# Is the equilibrium chemical potential at the lowest energy?

"A system settles where its energy is lowest, so to find the chemical potential, look for the minimum of the energy curve."

Try this on the black curve below. It belongs to a model of independent electrons in a plane, with two bands, a magnetic field of 8.56 T, zero temperature and a fixed electron density $n$. The Landau levels are perfectly sharp and not split by spin, and each holds $D$ electrons per area. Energies are measured from the zero-field ground state, whose chemical potential is $\mu_0$.

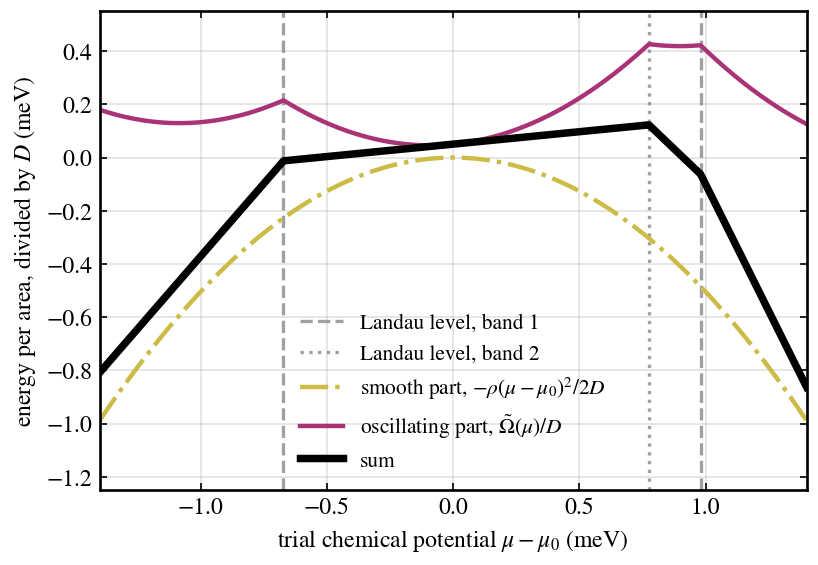

The black curve has no minimum to settle in. It falls away on both sides, ever more steeply, and its only turning point is a peak at the dotted line. That peak is the equilibrium.

The claim fails because moving along the horizontal axis doesn't move a fixed set of electrons between states. At each trial $\mu$, all levels below $\mu$ are filled, whatever number $N(\mu)$ of electrons per area that takes. The black curve is $\Omega(\mu)+\mu n$, where $\Omega$ is the grand potential, less the zero-field energy and divided by $D$. Since $d\Omega/d\mu=-N(\mu)$, its slope is

$$\frac{n-N(\mu)}{D}.$$

The slope therefore counts the electrons still missing, in units of one full level.

Read it on the two sides of the peak:

- **Left:** the line rises from about $-0.01$ to $0.12$ meV over 1.45 meV, a slope of about $+0.09$. The filled levels hold slightly too few electrons.
- **Right:** it drops from about $0.12$ to $-0.06$ meV over 0.20 meV, a slope of about $-0.9$. Filling the dotted level completely gives far too many.

The right number is reached only with $\mu$ exactly on the dotted level of band 2, filled to about 9%. Those few electrons are enough to put $\mu$ almost 0.8 meV above $\mu_0$, where the smooth yellow curve has its top. However few they are, they need a level to occupy, and the gap around $\mu_0$ has none.

The turning point has to be a maximum. Raising $\mu$ can only add electrons, so the slope can only decrease, here by one unit at each vertical line.

Energy is still minimized, but over the ways of placing the *given* electrons in the levels. The result of that minimization is the height of the peak, about $0.12$ meV times $D$ above the zero-field energy. The lower points on the black curve aren't better states that the electrons have missed: away from the peak, the filled levels hold the wrong number of electrons.